\section{Shape-independent bounds on cross section per volume}

The power that a body removes from a light wave is linear in the polarization induced in it, whereas the power that it absorbs is quadratic in that polarization. Since the absorbed power cannot exceed the removed power, the polarization is bounded, and so are the cross sections. We derive the resulting inequalities, which contain the wavenumber, the susceptibility and the volume of the body, but not its shape.

\subsection{Premises and conventions}

We use SI units. A real field is the real part of its complex amplitude multiplied by $e^{-i\omega t}$, with $\omega>0$, and the vacuum wavenumber is $k=\omega/c=2\pi/\lambda$. Powers are averaged over one period. An asterisk denotes complex conjugation; the dot product contains no conjugation, and $|\mathbf A|^2=\mathbf A^*\cdot\mathbf A$. The premises are the following.

\begin{enumerate}
\item The body is at rest in vacuum and occupies a bounded region $D$ of volume $V$ with a piecewise smooth boundary. It may contain holes or consist of several pieces.

\item Its material is linear, local, isotropic, homogeneous and nonmagnetic, with relative permittivity $\varepsilon$. The polarization vanishes outside $D$, and inside it is related to the total electric field by
\begin{equation}
\mathbf P=\varepsilon_0\chi\mathbf E,\qquad \chi=\varepsilon-1=\chi'+i\chi''.
\label{eq:constitutive}
\end{equation}

\item The material is passive and has nonzero loss at the frequency $\omega$. With our time convention this means $\chi''>0$.

\item The incident field is a plane wave of intensity $I_0$,
\begin{equation}
\mathbf E_{\mathrm{inc}}=E_0\,\hat{\mathbf u}\,e^{i\mathbf k\cdot\mathbf r},\qquad
I_0=\tfrac12\varepsilon_0c\,|E_0|^2,
\label{eq:incident}
\end{equation}
where $|\mathbf k|=k$, $|\hat{\mathbf u}|=1$ and $\mathbf k\cdot\hat{\mathbf u}=0$.

\item The total fields $\mathbf E=\mathbf E_{\mathrm{inc}}+\mathbf E_{\mathrm s}$ and $\mathbf H=\mathbf H_{\mathrm{inc}}+\mathbf H_{\mathrm s}$ have finite energy in bounded regions and continuous tangential components at the boundary of $D$; edges and corners supply no power. The scattered field is outgoing, so that for $r\to\infty$
\begin{equation}
\mathbf E_{\mathrm s}\sim\mathbf F(\hat{\mathbf r})\,\frac{e^{ikr}}{r},\qquad
\mathbf H_{\mathrm s}\sim\varepsilon_0c\,\hat{\mathbf r}\times\mathbf E_{\mathrm s},\qquad
\hat{\mathbf r}\cdot\mathbf F=0 .
\label{eq:outgoing}
\end{equation}
\end{enumerate}

The absorbed power $W_{\mathrm{abs}}$ is the net inward energy flux of the total field through a surface enclosing the body. The scattered power $W_{\mathrm{sca}}$ is the outward flux of the scattered field through that surface. The extinguished power is their sum, $W_{\mathrm{ext}}=W_{\mathrm{abs}}+W_{\mathrm{sca}}$, and each cross section is the corresponding power divided by the intensity, $C_j=W_j/I_0$.

\subsection{The three powers as volume integrals}

The total field obeys Maxwell's equations with the polarization as source,
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0\mathbf E-i\omega\mathbf P .
\label{eq:maxwell}
\end{equation}
Inserting them in the identity $\nabla\cdot(\mathbf E\times\mathbf H^*)=\mathbf H^*\cdot(\nabla\times\mathbf E)-\mathbf E\cdot(\nabla\times\mathbf H^*)$ gives
\begin{equation}
\nabla\cdot(\mathbf E\times\mathbf H^*)
=i\omega\mu_0|\mathbf H|^2-i\omega\varepsilon_0|\mathbf E|^2-i\omega\,\mathbf E\cdot\mathbf P^* .
\end{equation}
The first two terms on the right are imaginary, and $\operatorname{Re}(-i\,\mathbf E\cdot\mathbf P^*)=-\operatorname{Im}(\mathbf E^*\cdot\mathbf P)$. The mean Poynting vector $\mathbf S=\tfrac12\operatorname{Re}(\mathbf E\times\mathbf H^*)$ therefore satisfies
\begin{equation}
\nabla\cdot\mathbf S=-\frac{\omega}{2}\operatorname{Im}(\mathbf E^*\cdot\mathbf P).
\label{eq:poynting}
\end{equation}
We apply the divergence theorem to $D$ and to the space between $D$ and the enclosing surface. The contributions from the boundary of $D$ cancel, because the normal component of $\mathbf S$ is built from the continuous tangential fields. Thus
\begin{equation}
W_{\mathrm{abs}}=\frac{\omega}{2}\int_D\operatorname{Im}(\mathbf E^*\cdot\mathbf P)\,d^3r .
\label{eq:wabs}
\end{equation}

The incident wave obeys Eq.~\eqref{eq:maxwell} with $\mathbf P=0$. By subtraction, the scattered field obeys Eq.~\eqref{eq:maxwell} with the same $\mathbf P$ as the total field, and so Eq.~\eqref{eq:poynting} holds for it too, with $\mathbf E_{\mathrm s}$ and $\mathbf H_{\mathrm s}$ in place of $\mathbf E$ and $\mathbf H$. Its outward flux is the same through every enclosing surface, since the divergence vanishes outside $D$. Evaluating this flux once as a volume integral and once on a distant sphere with Eq.~\eqref{eq:outgoing}, we obtain
\begin{equation}
W_{\mathrm{sca}}=-\frac{\omega}{2}\int_D\operatorname{Im}(\mathbf E_{\mathrm s}^*\cdot\mathbf P)\,d^3r
=\frac{\varepsilon_0c}{2}\oint|\mathbf F|^2\,d\Omega\;\ge\;0 .
\label{eq:wsca}
\end{equation}
In the sum of Eqs.~\eqref{eq:wabs} and \eqref{eq:wsca} the fields combine to $\mathbf E-\mathbf E_{\mathrm s}=\mathbf E_{\mathrm{inc}}$, so that
\begin{equation}
W_{\mathrm{ext}}=\frac{\omega}{2}\int_D\operatorname{Im}(\mathbf E_{\mathrm{inc}}^*\cdot\mathbf P)\,d^3r .
\label{eq:wext}
\end{equation}
For a given incident wave, extinction is thus linear in $\mathbf P$.

In Eq.~\eqref{eq:wabs} we now eliminate the field by means of Eq.~\eqref{eq:constitutive}, which gives $\mathbf E^*\cdot\mathbf P=|\mathbf P|^2/(\varepsilon_0\chi^*)$. Since $\operatorname{Im}(1/\chi^*)=\chi''/|\chi|^2$,
\begin{equation}
W_{\mathrm{abs}}=\frac{\omega}{2\varepsilon_0M}\int_D|\mathbf P|^2\,d^3r,\qquad
M\equiv\frac{|\chi|^2}{\chi''}.
\label{eq:quadratic}
\end{equation}
By premise 3 the dimensionless material factor $M$ is positive and finite, and absorption is a positive definite quadratic form in $\mathbf P$.

\subsection{Derivation of the bounds}

For vector fields on $D$ define an inner product and a norm by the volume average,
\begin{equation}
\langle\mathbf A,\mathbf B\rangle=\frac1V\int_D\mathbf A^*\cdot\mathbf B\,d^3r,\qquad
\|\mathbf A\|^2=\langle\mathbf A,\mathbf A\rangle ,
\end{equation}
and introduce the dimensionless fields $\mathbf e=\mathbf E_{\mathrm{inc}}/E_0$ and $\mathbf p=\mathbf P/(\varepsilon_0E_0)$. The plane wave has $|\mathbf e|=1$ at every point, so $\|\mathbf e\|=1$ whatever the shape of $D$. Dividing Eqs.~\eqref{eq:wext} and \eqref{eq:quadratic} by the intensity in Eq.~\eqref{eq:incident} yields
\begin{equation}
\frac{C_{\mathrm{ext}}}{V}=k\operatorname{Im}\langle\mathbf e,\mathbf p\rangle,\qquad
\frac{C_{\mathrm{abs}}}{V}=\frac{k}{M}\,\|\mathbf p\|^2 .
\end{equation}
In terms of the reduced cross sections $f_j=C_j/(kMV)$, the energy balance reads
\begin{equation}
f_{\mathrm{ext}}=\frac{\operatorname{Im}\langle\mathbf e,\mathbf p\rangle}{M},\qquad
f_{\mathrm{abs}}=\frac{\|\mathbf p\|^2}{M^2},\qquad
f_{\mathrm{sca}}=f_{\mathrm{ext}}-f_{\mathrm{abs}}\ge0 .
\label{eq:reduced}
\end{equation}

The linear and the quadratic form can be combined into a square. For any real number $\tau$ we have $\operatorname{Re}\langle\mathbf p,i\tau\mathbf e\rangle=\tau\operatorname{Re}\bigl(i\langle\mathbf e,\mathbf p\rangle^*\bigr)=\tau\operatorname{Im}\langle\mathbf e,\mathbf p\rangle$. Expanding the norm and using $\|\mathbf e\|=1$ then gives
\begin{equation}
\Bigl\|\frac{\mathbf p}{M}-i\tau\,\mathbf e\Bigr\|^2=f_{\mathrm{abs}}-2\tau f_{\mathrm{ext}}+\tau^2 .
\label{eq:square}
\end{equation}
Set $\tau=1$ and eliminate first $f_{\mathrm{abs}}$, then $f_{\mathrm{ext}}$, by means of $f_{\mathrm{ext}}=f_{\mathrm{abs}}+f_{\mathrm{sca}}$. The results are
\begin{equation}
f_{\mathrm{ext}}=1-f_{\mathrm{sca}}-\Bigl\|\frac{\mathbf p}{M}-i\mathbf e\Bigr\|^2,\qquad
f_{\mathrm{abs}}=1-2f_{\mathrm{sca}}-\Bigl\|\frac{\mathbf p}{M}-i\mathbf e\Bigr\|^2 .
\label{eq:extid}
\end{equation}
For $\tau=\tfrac12$ the right side of Eq.~\eqref{eq:square} equals $\tfrac14-f_{\mathrm{sca}}$, so that
\begin{equation}
f_{\mathrm{sca}}=\frac14-\Bigl\|\frac{\mathbf p}{M}-\frac{i}{2}\mathbf e\Bigr\|^2 .
\label{eq:scaid}
\end{equation}
Every subtracted term in Eqs.~\eqref{eq:extid} and \eqref{eq:scaid} is nonnegative. Hence $f_{\mathrm{abs}}\le f_{\mathrm{ext}}\le1$ and $f_{\mathrm{sca}}\le\tfrac14$, or
\begin{equation}
\boxed{\;
\frac{C_{\mathrm{abs}}}{V}\le\frac{C_{\mathrm{ext}}}{V}\le k\,\frac{|\chi|^2}{\operatorname{Im}\chi},\qquad
\frac{C_{\mathrm{sca}}}{V}\le\frac k4\,\frac{|\chi|^2}{\operatorname{Im}\chi}\;}
\label{eq:bounds}
\end{equation}
These bounds hold under premises 1 to 5 for any shape and any ratio of size to wavelength. Their right sides contain neither the direction nor the polarization of the incident wave, so they also hold for averages over the orientation of the body.

The inequality $f_{\mathrm{abs}}\le1$ is the statement $\|\mathbf p\|\le M$. By Eq.~\eqref{eq:constitutive}, the root-mean-square field inside the body therefore cannot exceed $|E_0|\,|\chi|/\chi''$. For fixed $\chi'\ne0$ this limit and the bounds \eqref{eq:bounds} diverge as $\chi''\to0$, which shows the role of the nonzero loss in premise 3.

\subsection{Conditions for equality}

According to Eq.~\eqref{eq:extid}, extinction and absorption reach their bound if and only if $\mathbf p=iM\mathbf e$ and $f_{\mathrm{sca}}=0$. The polarization must copy the incident wave throughout the body, lag it by a quarter period, and radiate no power. According to Eq.~\eqref{eq:scaid}, scattering reaches its bound if and only if $\mathbf p=iM\mathbf e/2$. Equation~\eqref{eq:reduced} then gives $f_{\mathrm{ext}}=\tfrac12$ and $f_{\mathrm{abs}}=f_{\mathrm{sca}}=\tfrac14$, so such a body would absorb as much as it scatters. The two conditions exclude each other.

The competition between absorption and scattering follows from the choice $\tau=f_{\mathrm{ext}}$, which minimizes the right side of Eq.~\eqref{eq:square}. The left side is nonnegative, and therefore
\begin{equation}
f_{\mathrm{ext}}^2\le f_{\mathrm{abs}} .
\label{eq:joint}
\end{equation}
For $C_{\mathrm{ext}}>0$ define the albedo $\eta=C_{\mathrm{sca}}/C_{\mathrm{ext}}$, so that $f_{\mathrm{abs}}=(1-\eta)f_{\mathrm{ext}}$ and $f_{\mathrm{sca}}=\eta f_{\mathrm{ext}}$. Dividing Eq.~\eqref{eq:joint} by $f_{\mathrm{ext}}$, and multiplying the result by $1-\eta$ or by $\eta$, we find
\begin{equation}
f_{\mathrm{ext}}\le1-\eta,\qquad
f_{\mathrm{abs}}\le(1-\eta)^2,\qquad
f_{\mathrm{sca}}\le\eta(1-\eta).
\label{eq:albedo}
\end{equation}
The maxima of the right sides over $0\le\eta\le1$ reproduce Eq.~\eqref{eq:bounds}.

\subsection{A shape that approaches the extinction bound}

Consider a spheroid in a linearly polarized wave, with its symmetry axis along $\hat{\mathbf u}$. Let $\beta$ be the ratio of the semiaxis along that direction to the transverse semiaxis. We take the electrostatic limit, in which the size tends to zero at fixed $\beta$, $\omega$ and $\chi$. The electrostatic solution for an ellipsoid in a uniform field gives the uniform internal field $\mathbf E=\mathbf E_{\mathrm{inc}}-L\mathbf P/\varepsilon_0$, with the depolarization factor
\begin{equation}
L=\frac{\beta}{2}\int_0^\infty\frac{ds}{(s+\beta^2)^{3/2}(s+1)}
=\begin{cases}
\dfrac{1}{1-\beta^2}\Bigl(1-\dfrac{\beta\arccos\beta}{\sqrt{1-\beta^2}}\Bigr), & \beta<1,\\[3ex]
\dfrac{1}{\beta^2-1}\Bigl(\dfrac{\beta\operatorname{arcosh}\beta}{\sqrt{\beta^2-1}}-1\Bigr), & \beta>1 .
\end{cases}
\label{eq:depol}
\end{equation}
This function is continuous, tends to $1$ as $\beta\to0$, equals $\tfrac13$ for the sphere, and tends to $0$ as $\beta\to\infty$. It therefore takes every value between $0$ and $1$.

Equation~\eqref{eq:constitutive} becomes $\mathbf p=\chi(\mathbf e-L\mathbf p)$. Writing
\begin{equation}
\frac1\chi=-L_0-\frac iM,\qquad L_0=-\frac{\chi'}{|\chi|^2},
\label{eq:inverse}
\end{equation}
we solve it in the form
\begin{equation}
\mathbf p=\frac{\mathbf e}{L+1/\chi}=\frac{iM\,\mathbf e}{1+iM(L-L_0)} .
\end{equation}
Substitution in Eq.~\eqref{eq:reduced} gives the limiting values
\begin{equation}
f_{\mathrm{ext}}=f_{\mathrm{abs}}=\frac{1}{1+M^2(L-L_0)^2},\qquad f_{\mathrm{sca}}=0 .
\label{eq:spheroid}
\end{equation}
If $0<L_0<1$, there is a resonant spheroid with $L=L_0$, for which $f_{\mathrm{ext}}$ and $f_{\mathrm{abs}}$ tend to $1$ as the size tends to zero. For such a material the extinction and absorption bounds in Eq.~\eqref{eq:bounds} cannot be replaced by smaller ones valid for all bodies.

\subsection{Numerical illustration}

As a stand-in for aluminium at $\lambda=250$ nm we take a model metal with the Drude susceptibility
\begin{equation}
\chi=-\frac{\omega_p^2}{\omega(\omega+i\gamma)}
\end{equation}
and the assumed parameters $\hbar\omega_p=15$ eV and $\hbar\gamma=0.6$ eV. The numbers below belong to this model, not to the real metal. Comparing $-1/\chi=(\omega^2+i\omega\gamma)/\omega_p^2$ with Eq.~\eqref{eq:inverse} gives
\begin{equation}
L_0=\frac{\omega^2}{\omega_p^2},\qquad
M=\frac{\omega_p^2}{\omega\gamma},\qquad
kM=\frac{\omega_p^2}{c\gamma},
\end{equation}
so the bounds of the model are independent of frequency. At the photon energy $\hbar\omega=4.96$ eV we find $\chi'=-9.02$, $\chi''=1.09$ and $M=75.6$, and hence
\begin{equation}
\frac{C_{\mathrm{abs}}}{V}\le\frac{C_{\mathrm{ext}}}{V}\le 1.90\ \mathrm{nm}^{-1},\qquad
\frac{C_{\mathrm{sca}}}{V}\le 0.475\ \mathrm{nm}^{-1}.
\end{equation}
The resonant depolarization factor is $L_0=0.109$, which is less than $\tfrac13$. By Eq.~\eqref{eq:depol} it belongs to a prolate spheroid with $\beta=2.99$.

For a body of finite size we take a sphere of radius $R=30$ nm. Mie's solution for a homogeneous sphere gives
\begin{equation}
C_{\mathrm{ext}}=\frac{2\pi}{k^2}\sum_{n\ge1}(2n+1)\operatorname{Re}(a_n+b_n),\qquad
C_{\mathrm{sca}}=\frac{2\pi}{k^2}\sum_{n\ge1}(2n+1)\bigl(|a_n|^2+|b_n|^2\bigr),
\label{eq:mie}
\end{equation}
with the coefficients
\begin{equation}
\begin{aligned}
a_n&=\frac{m\psi_n(mx)\psi_n'(x)-\psi_n(x)\psi_n'(mx)}{m\psi_n(mx)\xi_n'(x)-\xi_n(x)\psi_n'(mx)},\\[1ex]
b_n&=\frac{\psi_n(mx)\psi_n'(x)-m\psi_n(x)\psi_n'(mx)}{\psi_n(mx)\xi_n'(x)-m\xi_n(x)\psi_n'(mx)} .
\end{aligned}
\end{equation}
Here $x=kR=0.754$ and $m=\sqrt{1+\chi}$ with $\operatorname{Im}m>0$. The functions $\psi_n(z)=zj_n(z)$ and $\xi_n(z)=zh_n^{(1)}(z)$ are formed from the spherical Bessel and Hankel functions, and their primes denote derivatives with respect to the argument. The table lists cross sections per volume in $\mathrm{nm}^{-1}$, from Eq.~\eqref{eq:spheroid} for the two vanishingly small bodies and from Eq.~\eqref{eq:mie}, summed through $n=4$, for the finite sphere.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $C_{\mathrm{ext}}/V$ & $C_{\mathrm{abs}}/V$ & $C_{\mathrm{sca}}/V$\\
\hline
Bound for any shape & 1.9004 & 1.9004 & 0.4751\\
Resonant spheroid, size $\to0$ & 1.9004 & 1.9004 & 0\\
Sphere, size $\to0$ & 0.0066 & 0.0066 & 0\\
Sphere of radius $R$ & 0.0999 & 0.0148 & 0.0851\\
\hline
\end{tabular}
\end{center}

In the electrostatic limit the resonant spheroid reaches the extinction bound, while the sphere falls short of it by a factor of 288. The finite sphere lies below all three bounds. Its albedo is $\eta=0.852$, for which Eq.~\eqref{eq:albedo} lowers the allowed extinction per volume to $(1-\eta)kM=0.282\ \mathrm{nm}^{-1}$. The sphere attains 35\% of this value, which no body of the model metal with the same albedo can exceed.

Compared with the bounds $kM$ and $kM/4$, the cross sections per volume of the sphere remain small at all the radii in the figure, which shows Eq.~\eqref{eq:mie}, summed through $n=4$, for the model metal at $\lambda=250$ nm. The smallest spheres mainly absorb, so their extinction limit $(1-\eta)kM$ is close to $kM$. In the larger spheres scattering dominates, and this limit drops much closer to the actual extinction while staying above it.

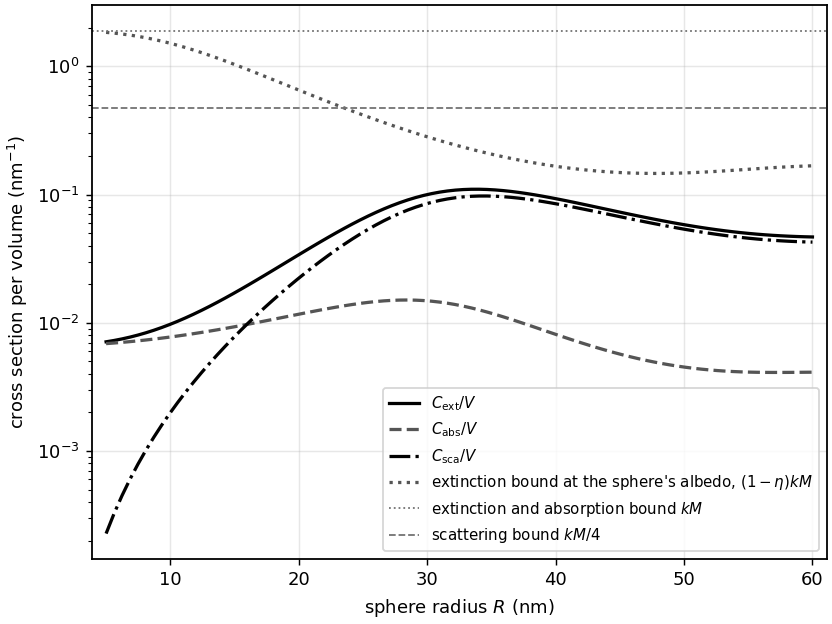

